# How a Hubbard $U$ changes the spin response of a model of fcc Pd

**Student:** Here is the question. A nonmagnetic metal, modelled on fcc Pd, is treated with DFT+U. One thing is changed at a time: $U$, $J$, the double counting, the orbital character at the Fermi level, or the lattice constant. In which direction, and by how much, does the spin response move? My answer for $U$ is "not at all", because $U$ treats both spins alike and an unpolarized state stays unpolarized.

**Lecturer:** Spin symmetry makes the unpolarized state a stationary point of the energy. Its response and its stability depend on the curvature there, so we need the energy to second order in the moment.

## The curvature

**Lecturer:** Take zero temperature, collinear spins, no spin–orbit coupling and one atom per cell. Let $m$ be the number of up electrons minus the number of down electrons per atom. The correlated shell has $M=2l+1$ fixed orthonormal orbitals, with occupation matrices $\rho^\sigma$, spin populations $N_\sigma=\mathrm{Tr}\,\rho^\sigma$ and $N=N_\uparrow+N_\downarrow$. Let opposite spins repel with $U$ and equal spins with $\bar U=U-J>0$. The Hartree–Fock energy of the shell is then

$$E_{\rm HF}=\frac U2N^2-\frac J2\sum_\sigma N_\sigma^2-\frac{\bar U}{2}\sum_\sigma\mathrm{Tr}(\rho^\sigma\rho^\sigma).$$

As double counting we subtract the same expression with $\mathrm{Tr}(\rho^\sigma\rho^\sigma)$ replaced by $aN_\sigma+(1-a)N_\sigma^2/M$, where $a$ is a constant. That leaves

$$E_U=\frac{\bar U}{2}\sum_\sigma\left[aN_\sigma+(1-a)\frac{N_\sigma^2}{M}-\mathrm{Tr}(\rho^\sigma\rho^\sigma)\right].\tag{1}$$

The choice $a=1$ is the fully localized limit (FLL), for which $E_U$ vanishes when every occupation is 0 or 1. The choice $a=0$ is around mean field (AMF), for which it vanishes when all orbitals of a given spin are equally occupied.

**Student:** That is a function of two matrices. How does it become a function of $m$?

**Lecturer:** Through a trial state. Take the self-consistent nonmagnetic solution, with $E_U$ included, as the reference. Let $D_F$ be its density of states at the Fermi level, per atom and per spin, and define the orbital-resolved matrix

$$D_{\mu\nu}=\sum_k\langle\mu|k\rangle\langle k|\nu\rangle\,\delta(\varepsilon_F-\varepsilon_k),$$

where $k$ runs over the band states of one spin and $\mu,\nu$ over the shell of one atom. Assume both are smooth at $\varepsilon_F$. Keep the band states and move $m/2$ electrons per atom from spin down to spin up. To first order the two Fermi levels shift by $\pm b$, with $b=m/(2D_F)$, and the matrices change by $\Delta\rho^\sigma=\pm bD$. A transferred electron gains the energy $b$ on average, so the band energy rises by $m^2/(4D_F)$.

**Student:** But $\rho^\sigma$ also changes at second order, and $E_U$ has a term linear in that change.

**Lecturer:** The linear term is the $+U$ potential of the reference Hamiltonian, so the band energy already contains it. What remains of Eq. (1) is quadratic:

$$-\frac{\bar U}{2}\sum_\sigma\left[\mathrm{Tr}(\Delta\rho^\sigma\Delta\rho^\sigma)-\frac{1-a}{M}(\mathrm{Tr}\,\Delta\rho^\sigma)^2\right]=-\frac{\Delta I}{4}m^2,$$

$$\boxed{\Delta I=\frac{U-J}{D_F^2}\left[\mathrm{Tr}(DD)-(1-a)\frac{(\mathrm{Tr}\,D)^2}{2l+1}\right]}\tag{2}$$

The corresponding term of the parent functional, $-Im^2/4$, defines its Stoner parameter $I$. With a Zeeman energy $-hm$ added, the energy is

$$E(m)-E(0)=\frac{1-X}{4D_F}m^2-hm,\qquad X=(I+\Delta I)D_F.$$

For $X<1$ its minimum lies at $m=2D_FhS$, where

$$S=\frac{1}{1-X}\tag{3}$$

is the enhancement over independent electrons within this trial family. For $X>1$ the curvature is negative, and the nonmagnetic state is unstable at $h=0$.

**Student:** Equation (2) contains a difference, so its sign is still open.

**Lecturer:** Define the shell's share of the Fermi-level weight, $w=\mathrm{Tr}\,D/D_F$, and the traceless Hermitian matrix $\tilde D=D-(\mathrm{Tr}\,D/M)\mathbb 1$. Then

$$\Delta I=\bar U\left[\frac{aw^2}{M}+\frac{\mathrm{Tr}(\tilde D\tilde D)}{D_F^2}\right].\tag{4}$$

Neither term is negative for $0\le a\le1$. In FLL we obtain $\Delta I\ge\bar Uw^2/M$, which for pure $d$ character ($w=1$, $M=5$) is $\Delta I\ge(U-J)/5$.

## The starting point

**Lecturer:** At the cubic site of an fcc lattice, $D$ is diagonal, with three equal $t_{2g}$ entries $d_t$ and two equal $e_g$ entries $d_e$. If $f$ is the $t_{2g}$ fraction of the $d$ weight, then $d_t=wfD_F/3$ and $d_e=w(1-f)D_F/2$. Since $f^2/3+(1-f)^2/2=1/5+(5/6)(f-3/5)^2$,

$$\Delta I=\bar U\kappa,\qquad\kappa=w^2\left[\frac a5+\frac56\left(f-\frac35\right)^2\right].\tag{5}$$

Assume $D_F$ = 1.1 eV⁻¹, $I$ = 0.7 eV, $w$ = 0.9 and $f$ = 0.8. Assume also $U$ = 1.4 eV and $J$ = 0.6 eV, and use FLL. All responses and thresholds below belong to this model and are not properties of real palladium.

Without the correction, $X$ = 0.770 and $S$ = 4.35. With it, $\Delta I$ = 0.151 eV, $X$ = 0.936 and $S$ = 15.7.

**Student:** That $\Delta I$ is below $\bar U/5$ = 0.160 eV. You have broken your own bound.

**Lecturer:** That form of the bound requires $w=1$. Ours is $\bar Uw^2/5$ = 0.130 eV, and it holds.

**Student:** And why call the increase spurious? Repulsion between electrons can favour a moment.

**Lecturer:** Our premise is that $I$ is already the correct Stoner parameter of the model metal, so that anything added to it is an error. To locate the source, take pure $d$ character and equal occupations $n\pm m/10$ in all five orbitals. AMF gives $E_U=0$. FLL gives $(5\bar U/2)\sum_\sigma n_\sigma(1-n_\sigma)$ with $n_\sigma=n\pm m/10$, which falls by $\bar Um^2/20$ on polarization. The interaction $E_{\rm HF}$ is the same in both cases, so the contribution $\bar U/5$ to $\Delta I$ comes from the choice of double counting.

## Predictions by reasoning

**Lecturer:** In each change, all other inputs keep their values. In particular, the reference bands and $D$ are held fixed when $U$, $J$ or $a$ changes. Write $Y=\Delta I\,D_F$ = 0.166 for the part of $X$ that the correction supplies. By Eq. (3), a change $\delta X$ turns $S$ into

$$S'=\frac{S}{1-S\,\delta X},\tag{6}$$

provided $S\,\delta X<1$. Thus $S$ moves in the direction of $\delta X$, and the margin to instability is $1-X$ = 0.0637. First raise $U$ by 0.1 eV.

**Student:** $\Delta I$ is proportional to $\bar U$, which grows by one eighth. So $\delta X=Y/8$ = 0.0208. That is a small part of $X$, and I expect an equally small relative change in $S$.

**Lecturer:** Equation (6) compares $\delta X$ with the margin, and $S\,\delta X$ = 0.326, about a third. A step of 0.5 eV gives $\delta X$ = 0.1040, which exceeds the margin. Setting $X=1$ gives the threshold

$$\bar U_c=\frac{1/D_F-I}{\kappa},\tag{7}$$

which is 1.11 eV here. Now raise $J$ by 0.1 eV instead.

**Student:** Hund's exchange favours parallel spins, so $S$ must rise.

**Lecturer:** The term that favours them is $-(J/2)\sum_\sigma N_\sigma^2$ in $E_{\rm HF}$, and the double counting cancels it. In Eq. (1), $J$ survives through $U-J$. At fixed $I$, therefore, $\delta X=-Y/8$ and $S$ falls.

**Student:** Then I switch to AMF, and the whole effect disappears.

**Lecturer:** It disappears if $\tilde D=0$. In our model the bracket of Eq. (5) is $1/5+1/30$, and AMF removes the first term. One seventh of $\Delta I$ remains, so $\delta X=-6Y/7$. The threshold of Eq. (7) grows sevenfold, to 7.74 eV.

**Student:** Suppose I keep FLL and spread the weight evenly, with $f=3/5$. More orbitals share the moment, so I expect a larger energy gain.

**Lecturer:** The gain is a sum of squares of orbital moments. At a fixed total, that sum is smallest when the moments are equal. You remove the $1/30$ and keep the $1/5$, so $\delta X=-Y/7$ and $S$ falls.

Next redefine the shell orbitals so that $w$ drops by 10 percent, at fixed $f$ and $D_F$.

**Student:** The bands are the same, so the response should be the same.

**Lecturer:** The correction acts on the projected moment $wm$, and it is quadratic in that moment. To first order $\delta X=2Y\,\delta w/w$ = -0.0333. To restore the original $\Delta I$, you would have to multiply $\bar U$ by 1.23. A value of $\bar U$ therefore fixes $\Delta I$ together with the choice of orbitals.

**Student:** That leaves the lattice. Compression raises the electron density, so I would expect a stronger effect of $U$.

**Lecturer:** We need a premise for how the bands respond. Assume that all band energies scale as $L^{-p}$ with the lattice constant $L$, with an assumed exponent $p$ = 5, while $I$, $\bar U$, $w$ and $f$ stay fixed. Then $D$ and $D_F$ both scale as $L^p$. The factor cancels in Eq. (2), so $\Delta I$ is unchanged and $X\propto L^p$. A linear strain $\epsilon$ gives $\delta X=pX\epsilon$ to first order, so compression lowers $S$.

In linear elasticity a hydrostatic pressure $P$ produces $\epsilon=-P/(C_{11}+2C_{12})$. The compiled room-temperature values for Pd, listed by Blaschke, are $C_{11}$ = 227.1 GPa and $C_{12}$ = 176.04 GPa. At 3 GPa the strain is −0.518 percent, and I predict $\delta X$ = -0.0242.

For the opposite sign, dilate the lattice as a warming by 100 K from room temperature would, while keeping the electrons at zero temperature. Take the compiled room-temperature linear expansion coefficient of Pd, 11.8 ppm/K (Kaye and Laby), as constant over that interval. The strain is 0.118 percent, and I predict $\delta X$ = 0.0055.

## The calculation

**Student:** Some of those estimates were linearized. I want each case recomputed from Eqs. (3) and (5), with $D_F$ multiplied by $(1+\epsilon)^p$ for the strained lattices.

**Lecturer:** These are the results.

| Change | Predicted $\delta X$ | Calculated $\delta X$ | $\Delta I$ (eV) | $S$ |
|---|---|---|---|---|
| None | 0 | 0 | 0.151 | 15.7 |
| $U$ up by 0.1 eV | 0.0208 | 0.0208 | 0.170 | 23.3 |
| $U$ up by 0.5 eV | 0.1040 | 0.1040 | 0.246 | unstable |
| $J$ up by 0.1 eV | -0.0208 | -0.0208 | 0.132 | 11.8 |
| FLL to AMF | -0.1426 | -0.1426 | 0.0216 | 4.85 |
| $f$ to $3/5$ | -0.0238 | -0.0238 | 0.130 | 11.4 |
| $w$ down by 10 percent | -0.0333 | -0.0316 | 0.122 | 10.5 |
| Pressure of 3 GPa | -0.0242 | -0.0240 | 0.151 | 11.4 |
| Dilation for 100 K | 0.0055 | 0.0055 | 0.151 | 17.2 |

Every predicted sign is confirmed. The first five predictions involved no linearization and equal the calculated values. The last three agree with them to better than a tenth of their size.

**Student:** The small steps in $U$ and $J$ have opposite $\delta X$ of equal size, yet $S$ rises by 48 percent in one case and falls by 25 percent in the other.

**Lecturer:** Equation (6) is convex in $\delta X$, so a step towards its pole changes $S$ more than an equal step away from it.

The repulsion $\bar U$ is varied in the plot of $S$ from Eqs. (3) and (5), at fixed $D_F$ = 1.1 eV⁻¹ and $I$ = 0.7 eV. With $w$ = 0.9 and $f$ = 0.8, the FLL curve climbs ever more steeply towards its pole at $\bar U_c$ = 1.11 eV, while the AMF curve stays close to the uncorrected value of 4.35. Spreading the weight evenly, or lowering $w$ by 10 percent, moves the FLL rise to larger $\bar U$.

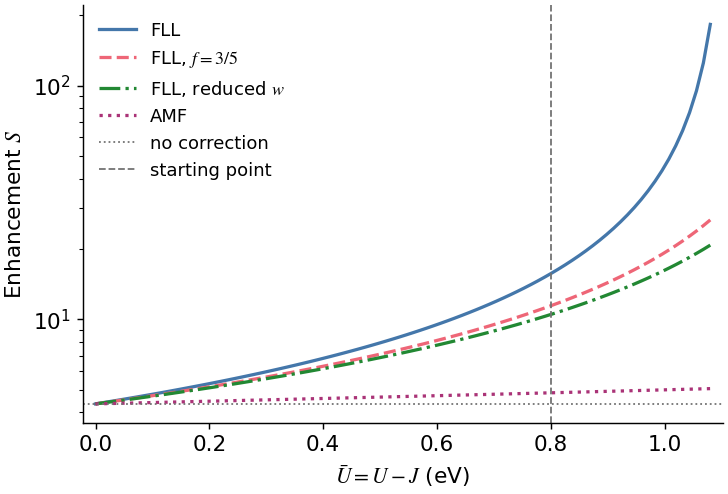

**Student:** At least the strain response is safe from $U$, since $\Delta I$ does not change with strain.

**Lecturer:** Differentiating Eq. (3) gives $d\ln S/d\ln L=p(S-1)$. This is 16.7 without the correction and 73.5 with it. The spurious $\Delta I$ multiplies the relative strain sensitivity by 4.39.

## Releasing the trial state

**Student:** You forced the same splitting on every orbital. If the orbital moments can adjust, might the metal escape the instability?

**Lecturer:** A direction of negative curvature remains available when more directions are allowed. Hence $X>1$ is sufficient for instability, and Eq. (7) is an upper bound on the threshold for the given reference bands.

To calculate a shift, assume that each state at the Fermi level belongs to one of six channels: the five $d$ orbitals, and a remainder with density of states $(1-w)D_F$. Let the occupations change, with channel moments $m_i$ and channel densities of states $d_i$, and let $I$ act on $m=\sum_i m_i$. In FLL at $h=0$,

$$4\,\Delta E=\sum_{i=1}^{6}\frac{m_i^2}{d_i}-Im^2-\bar U\sum_{i=1}^{5}m_i^2.$$

Stationarity gives $m_i=Im\,d_i/(1-\bar Ud_i)$ for the $d$ orbitals and $m_6=Im(1-w)D_F$. Summing these, a solution with $m\ne0$ appears when

$$I\left[\frac{3d_t}{1-\bar Ud_t}+\frac{2d_e}{1-\bar Ud_e}+(1-w)D_F\right]=1.$$

The smallest root is $\bar U$ = 1.05 eV, below the 1.11 eV of Eq. (7).

**Student:** Does the same freedom affect the much higher AMF threshold?

**Lecturer:** Put opposite moments $\pm m_1$ in two $t_{2g}$ orbitals. Both $m$ and $\mathrm{Tr}\,\Delta\rho^\sigma$ vanish, so $I$ and $a$ drop out and $\Delta E=(1/d_t-\bar U)m_1^2/2$. In the channel model, AMF is therefore unstable to orbital spin polarization once $\bar U$ exceeds $1/d_t$ = 3.79 eV, which is below its bound of 7.74 eV. In FLL the same model, nonmagnetic without the correction, becomes unstable to a net moment once $U-J$ exceeds 1.05 eV.